# Appendix A. The MR-AQCC factor from averaged exclusion-principle-violating terms

## A.1 The functional and the result

Let $N\ge 2$ electrons be correlated by a Hamiltonian $H$ with one- and two-electron terms, in a finite basis of orthonormal spin orbitals. All matrix elements and coefficients are real. A set of determinants spans the reference space, and $\Psi_0$ is the normalised lowest eigenvector of $H$ projected on that space, with eigenvalue $E_0$.

The trial function is $\Psi=\Psi_r+\chi$. The part $\Psi_r$ lies in the reference space and obeys $\langle\Psi_0|\Psi_r\rangle=1$. The part $\chi=\sum_\mu c_\mu\Phi_\mu$ runs over the singly and doubly excited determinants outside that space. Define

$$
F=\frac{\langle\Psi|H-E_0|\Psi\rangle}{\langle\Psi_r|\Psi_r\rangle+g\,\langle\chi|\chi\rangle},
\tag{A1}
$$

and let $\varepsilon$ be its stationary value, so that the total energy is $E_0+\varepsilon$. Since $F$ is unchanged when $\Psi$ is scaled, the normalisation does not restrict the variations. Varying $c_\mu$, and varying $\Psi_r$ along $\Psi_0$, gives

$$
\langle\Phi_\mu|H-E_0|\Psi\rangle=g\,\varepsilon\,c_\mu,
\qquad
\varepsilon=\langle\Psi_0|H|\chi\rangle,
\tag{A2}
$$

where the second equation uses $\langle\Psi_0|H-E_0|\Psi_r\rangle=0$. The factor $g$ thus fixes a diagonal shift $g\varepsilon$ in the equations for the excited coefficients. For $g=1$, (A1) is the Rayleigh quotient of configuration interaction (CI).

Write the numbers of pairs among $N$ and among $N-2$ electrons as

$$
M=\tfrac12N(N-1),\qquad M'=\tfrac12(N-2)(N-3).
$$

The multireference averaged quadratic coupled-cluster (MR-AQCC) functional is (A1) with

$$
g_{\rm AQCC}=1-\frac{M'}{M}=1-\frac{(N-2)(N-3)}{N(N-1)}=\frac{4N-6}{N(N-1)}.
\tag{A3}
$$

Both derivations below take a single reference determinant, $\Psi_r=\Psi_0=\Phi_0$. Section A.4 states the premise that carries the factor to a larger reference space.

## A.2 First derivation: averaging the shift in the cluster equations

### Projected equations

Let $i,j,k,l$ label spin orbitals occupied in $\Phi_0$, and $a,b$ virtual ones. A double excitation $\mu=(ij,ab)$, with $i<j$ and $a<b$, has the operator $\tau_\mu=a_a^\dagger a_b^\dagger a_ja_i$ and the determinant $\Phi_\mu=\tau_\mu\Phi_0$. These operators commute, and $\tau_\mu\tau_\nu=0$ if $\mu$ and $\nu$ share a spin orbital. Let $D(\mu)$ be the set of doubles that share none with $\mu$.

Omit excitations of odd rank and write the wavefunction as $(1+C_2+C_4+\cdots)\Phi_0$, with $C_2=\sum_\mu c_\mu\tau_\mu$ and with $C_4$ generating the quadruples. Put $h_\mu=\langle\Phi_0|H|\Phi_\mu\rangle$. Projection of the Schrödinger equation on $\Phi_0$ and on $\Phi_\mu$ gives

$$
\varepsilon=\sum_\nu h_\nu c_\nu,
\tag{A4}
$$

$$
\langle\Phi_\mu|H-E_0|(1+C_2)\Phi_0\rangle+\langle\Phi_\mu|HC_4|\Phi_0\rangle=\varepsilon\,c_\mu .
\tag{A5}
$$

Higher ranks drop out because $H$ changes at most two spin orbitals. For the same reason, a quadruple that couples to $\Phi_\mu$ has the form $\tau_\nu\Phi_\mu$ with $\nu\in D(\mu)$. By the Slater–Condon rules its matrix element is the antisymmetrised integral over the four spin orbitals of $\nu$, so that $\langle\Phi_\mu|H|\tau_\nu\Phi_\mu\rangle=h_\nu$. If $c_{\mu\nu}$ denotes the coefficient of this quadruple,

$$
\langle\Phi_\mu|HC_4|\Phi_0\rangle=\sum_{\nu\in D(\mu)}h_\nu c_{\mu\nu}.
\tag{A6}
$$

### The exclusion-principle-violating terms

Impose the cluster condition $C_4=\tfrac12C_2^2$. Four occupied spin orbitals split into two pairs in 3 ways, and for each split the four virtual ones can be assigned to the pairs in 6 ways. Hence $c_{\mu\nu}$ is a signed sum of 18 products of doubles coefficients. Keep the product $c_\mu c_\nu$ and discard the others. Inserting (A6) in (A5) and using (A4) gives

$$
\langle\Phi_\mu|H-E_0|(1+C_2)\Phi_0\rangle=K_\mu c_\mu,
\qquad
K_\mu=\varepsilon-\sum_{\nu\in D(\mu)}h_\nu c_\nu=\sum_{\nu\notin D(\mu)}h_\nu c_\nu .
\tag{A7}
$$

The quadruples have cancelled the part of $\varepsilon c_\mu$ that comes from doubles compatible with $\mu$. What remains contains the products $c_\mu c_\nu$ for which $\tau_\mu\tau_\nu=0$. These are the exclusion-principle-violating (EPV) terms.

Now test exclusion on the occupied indices alone: drop from $K_\mu$ the doubles that share a virtual spin orbital with $\mu$ but no occupied one. Define the pair energies and their sums by

$$
e_{ij}=e_{ji}=\sum_{a<b}h_{(ij,ab)}\,c_{(ij,ab)},
\qquad
r_i=\sum_{k\ne i}e_{ik},
$$

so that $\varepsilon=\sum_{i<j}e_{ij}$. The shift then depends on the occupied pair and collects the energies of all pairs that contain $i$ or $j$:

$$
K_{ij}=r_i+r_j-e_{ij}.
\tag{A8}
$$

The last term removes the second count of $e_{ij}$, which occurs in both $r_i$ and $r_j$.

### The average

Replace every $K_{ij}$ by the arithmetic mean $\bar K$ over the $M$ pairs. Each $r_i$ occurs in $N-1$ of the shifts, and $\sum_i r_i=2\varepsilon$. Therefore

$$
\sum_{i<j}K_{ij}=2(N-1)\varepsilon-\varepsilon=(2N-3)\,\varepsilon,
\qquad
\bar K=\frac{2N-3}{M}\,\varepsilon .
\tag{A9}
$$

With $\bar K$ in place of $K_\mu$, (A7) and (A4) are the stationarity conditions (A2), with

$$
g=\frac{2N-3}{M}=\frac{4N-6}{N(N-1)}.
$$

This is (A3). The numerator $2N-3=M-M'$ counts the pairs blocked by a given double: its own pair and the $2(N-2)$ pairs that share one electron with it. The other $M'$ pairs remain available.

## A.3 Second derivation: matching the fourth-order energy of a model

### The model

Give each occupied spin orbital $i$ one virtual partner $i'$, higher in energy by $\Delta/2$ with $\Delta>0$. Put $\sigma_i^+=a_{i'}^\dagger a_i$, and let $n_i$ be the occupation of $i'$. Work in the space with one electron in each couple $(i,i')$. There, operators of different couples commute, $(\sigma_i^+)^2=0$, and $(\sigma_i^+)^\dagger\sigma_i^+=1-n_i$.

For each of the $M$ pairs $p=\{i,j\}$ define $B_p=\sigma_i^+\sigma_j^+$, and take

$$
H=H_0+V,\qquad H_0=\frac{\Delta}{2}\,\hat n,\qquad V=W+W^\dagger,\qquad W=v\sum_p s_pB_p,
\tag{A10}
$$

with $\hat n=\sum_i n_i$. The signs $s_p=\pm1$ are independent, and both values are equally probable. An overbar denotes the average over them. The reference $\Phi_0$ has $\hat n=0$ and $E_0=0$.

The factor $g$ is to be chosen so that the stationary value of (A1) agrees with the sign-averaged ground-state energy through fourth order in $v$.

### Energy from the functional

The Hamiltonian conserves the population of each couple and the parity of $\hat n$, so the singles and doubles other than $B_p\Phi_0$ decouple and are given zero coefficients. Since $V$ changes $\hat n$ by two, the matrix of $H$ among the states $B_p\Phi_0$ is $\Delta$ times the unit matrix. Equations (A2) become

$$
vs_p+\Delta c_p=g\varepsilon c_p,\qquad \varepsilon=v\sum_p s_pc_p .
$$

Eliminating $c_p$ gives $\varepsilon(\Delta-g\varepsilon)=-Mv^2$, whatever the signs. The root that vanishes with $v$ is

$$
\varepsilon=-\frac{2Mv^2}{\Delta+\sqrt{\Delta^2+4gMv^2}}
=-\frac{Mv^2}{\Delta}+g\,\frac{M^2v^4}{\Delta^3}+O(v^6).
\tag{A11}
$$

### Energy from perturbation theory

The level $\Phi_0$ of $H_0$ is nondegenerate, so Rayleigh–Schrödinger theory applies for sufficiently small $v$. Let $R$ equal $H_0^{-1}$ on the excited states and zero on $\Phi_0$. Odd orders vanish, because an odd number of steps $\pm2$ cannot return $\hat n$ to zero. With expectation values taken in $\Phi_0$,

$$
E^{(2)}=-\langle VRV\rangle,\qquad
E^{(4)}=-\langle VRVRVRV\rangle-E^{(2)}\langle VR^2V\rangle .
$$

The vector $V\Phi_0=W\Phi_0$ has squared norm $Mv^2$ and unperturbed energy $\Delta$. Hence $E^{(2)}=-Mv^2/\Delta$, in agreement with (A11), and $\langle VR^2V\rangle=Mv^2/\Delta^2$. A second application of $V$ gives

$$
VRV\Phi_0=\frac{W^2\Phi_0+Mv^2\,\Phi_0}{\Delta}.
$$

The middle resolvent removes the term in $\Phi_0$ and divides the quadruples $W^2\Phi_0$ by $2\Delta$, so

$$
E^{(4)}=\frac{M^2v^4}{\Delta^3}-\frac{\lVert W^2\Phi_0\rVert^2}{2\Delta^3}.
\tag{A12}
$$

The norm is a fourfold sum over pairs,

$$
\lVert W^2\Phi_0\rVert^2=v^4\sum_{p,q,t,u}s_ps_qs_ts_u\,\langle B_p^\dagger B_q^\dagger B_tB_u\rangle .
$$

A product of four signs averages to zero unless its labels coincide two by two. Terms with $p=q$ or $t=u$ vanish because $B_p^2=0$. The two remaining pairings, $(t,u)=(p,q)$ and $(t,u)=(q,p)$, contribute equally:

$$
\overline{\lVert W^2\Phi_0\rVert^2}=2v^4\sum_p\langle B_p\Phi_0|\hat P|B_p\Phi_0\rangle,
\qquad \hat P=\sum_qB_q^\dagger B_q .
$$

Using $(1-n_k)^2=1-n_k$, the operator $\hat P$ reduces to a function of $\hat n$:

$$
\hat P=\sum_{k<l}(1-n_k)(1-n_l)=\tfrac12(N-\hat n)(N-\hat n-1).
\tag{A13}
$$

Each state $B_p\Phi_0$ has $\hat n=2$ and is an eigenvector of $\hat P$ with eigenvalue $M'$. The averaged squared norm is therefore $2MM'v^4$, and (A12) gives

$$
\overline{E^{(4)}}=\left(1-\frac{M'}{M}\right)\frac{M^2v^4}{\Delta^3}.
\tag{A14}
$$

Comparison with (A11) yields $g=1-M'/M$, which is again (A3).

## A.4 What each route assumes

### The cluster route

The first derivation rests on five premises:

1. Excitations of odd rank are omitted.
2. The quadruples obey $C_4=\tfrac12C_2^2$.
3. One of the 18 products in each quadruple coefficient is kept.
4. Exclusion is tested on the occupied indices alone.
5. The shifts $K_{ij}$ are replaced by their unweighted mean.

It uses no expansion in the coupling strength, and (A9) holds for arbitrary pair energies. If the pair energies are equal, each $K_{ij}$ already equals $g_{\rm AQCC}\,\varepsilon$ and premise 5 changes nothing.

To isolate the effect of premise 5, take even $N$ and $N/2$ identical, noninteracting two-electron fragments with localised orbitals. A pair within a fragment has $e_{ij}=2\varepsilon/N$, while a pair that spans two fragments has zero amplitudes and zero energy. By (A8), the shift is $2\varepsilon/N$ for the first kind and $4\varepsilon/N$ for the second. The shift that acts on the nonzero amplitudes defines the factor of the averaged coupled-pair functional (ACPF), $g_{\rm ACPF}=2/N$.

The unweighted mean also includes the pairs of the second kind, which form the fraction $(N-2)/(N-1)$ of all pairs. Thus

$$
\frac{g_{\rm AQCC}}{g_{\rm ACPF}}=1+\frac{N-2}{N-1}=\frac{2N-3}{N-1}.
\tag{A15}
$$

As $N\to\infty$ this fraction tends to one, and $g_{\rm AQCC}$ behaves as $4/N$, twice the ACPF value. For $N=2$ and $N=3$ there are no quadruples, $M'=0$, and $g_{\rm AQCC}=1$, so the functional is that of CI.

### The perturbative route

The second derivation rests on four premises:

1. Each electron has its own virtual spin orbital, so two doubles share a virtual orbital if and only if they share an occupied one.
2. The Hamiltonian has the form (A10). All pairs have the same excitation energy and coupling magnitude, and the doubles have no direct coupling to one another. Excitation energies are additive, so the quadruples lie at $2\Delta$. A pair is excited with the same matrix element from the reference and from any double that leaves it available, and excitations of even rank do not couple to those of odd rank.
3. The energy is averaged over independent signs.
4. The energies are matched through fourth order.

It needs no cluster condition and discards no product at that order. The products that the first route drops by its premise 3 are removed here by the sign average.

Their contribution for a fixed set of signs follows from

$$
W^2\Phi_0=2v^2\sum_{i<j<k<l}\left(s_{ij}s_{kl}+s_{ik}s_{jl}+s_{il}s_{jk}\right)\sigma_i^+\sigma_j^+\sigma_k^+\sigma_l^+\Phi_0 .
$$

The square of each bracket is 3 plus twice a sum of three cross terms. Each cross term is the product of the signs around a closed loop through four electrons, and there are $L=3\binom N4=\tfrac12MM'$ such loops. If $\Lambda$ is the sum of all loop products, then $\lVert W^2\Phi_0\rVert^2=(4L+8\Lambda)v^4$. Matching (A12) to (A11) without averaging gives

$$
g_s=g_{\rm AQCC}-\frac{4\Lambda}{M^2}.
\tag{A16}
$$

Distinct loop products are uncorrelated, with zero mean and unit variance. Hence $g_s$ has mean $g_{\rm AQCC}$ and standard deviation $\sqrt{8M'/M^3}$, and the ratio of the standard deviation to the mean behaves as $\sqrt2/N$ for large $N$. If instead all signs are equal, $\Lambda=L$ and $g_s=1-3M'/M$. For $N\ge4$, equal coupling magnitudes are therefore not sufficient for (A3).

The factor $g_{\rm AQCC}$ lies between the ACPF value $2/N$ and $4/N$ and approaches the latter as $N$ grows, as the figure shows on logarithmic axes with $N$ treated as continuous. The two curves that flank it lie one standard deviation of $g_s$ above and below, and they close in on it, so the choice of signs typically matters less for many electrons. The vertical line marks $N$ = 8, the number of valence electrons of C₂ in Section A.5.

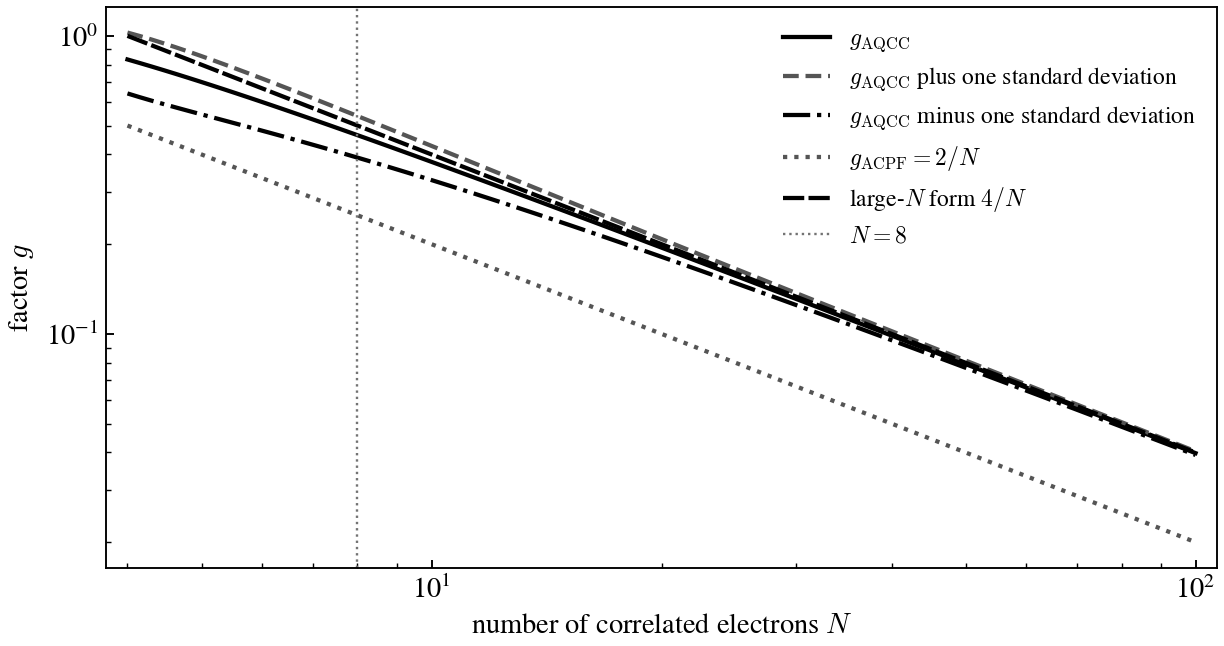

Premise 2 also enters the result. If the couplings are confined to $N/2$ disjoint pairs, (A11) holds with $N/2$ in place of $M$. The choice $g=2/N$ then makes $\varepsilon$ equal to $N/2$ times the two-electron ground-state energy. For $N>2$, (A15) gives $g_{\rm AQCC}>2/N$, so the AQCC energy of these fragments lies above the sum of their separate energies.

### The multireference premise

Call a correlated spin orbital internal if it is occupied in some reference determinant, and external otherwise. Every reference determinant has $N$ electrons in internal orbitals. A double excitation into two external orbitals leaves $N-2$ of them, and hence $M'$ internal pairs, whichever determinant it starts from. The ratio $M'/M$ for these excitations is thus independent of the reference coefficients.

Using this ratio in (A1) for a multideterminant reference, with the same $g$ for every determinant in $\chi$, is an additional premise of both routes. It covers the singles and the doubles with fewer than two external electrons, which neither derivation treats.

## A.5 C₂ with eight valence electrons

Leave the 1s orbitals of C₂ uncorrelated, so that $N$ = 8, and take as reference space the complete active space of the eight orbitals formed from the 2s and 2p shells. Of the 28 electron pairs, a double excitation into external orbitals blocks 13 and leaves 15. Equation (A3) gives $g_{\rm AQCC}$ = 0.464, which is 1.86 times the ACPF value of 0.250. Correlating all 12 electrons would give $g_{\rm AQCC}$ = 0.318.

For the model (A10) with eight electrons, assume $\Delta$ = 20 eV and $v$ = 1 eV. Equation (A11) gives the following energies, which belong to the model and not to the molecule.

| Functional | $g$ | Fourth-order term (eV) | $\varepsilon$ (eV) |
|---|---|---|---|
| CI | 1 | 0.0980 | −1.314 |
| AQCC | 0.464 | 0.0455 | −1.357 |
| ACPF | 0.250 | 0.0245 | −1.376 |
| No shift | 0 | 0 | −1.400 |

The sign-averaged fourth-order energy (A14) is 0.0455 eV, equal to the AQCC entry. Over the sign patterns of this eight-electron model, the matching factor (A16) has mean 0.464 and standard deviation 0.0739, and the pattern with all signs equal gives $g_s$ = −0.607.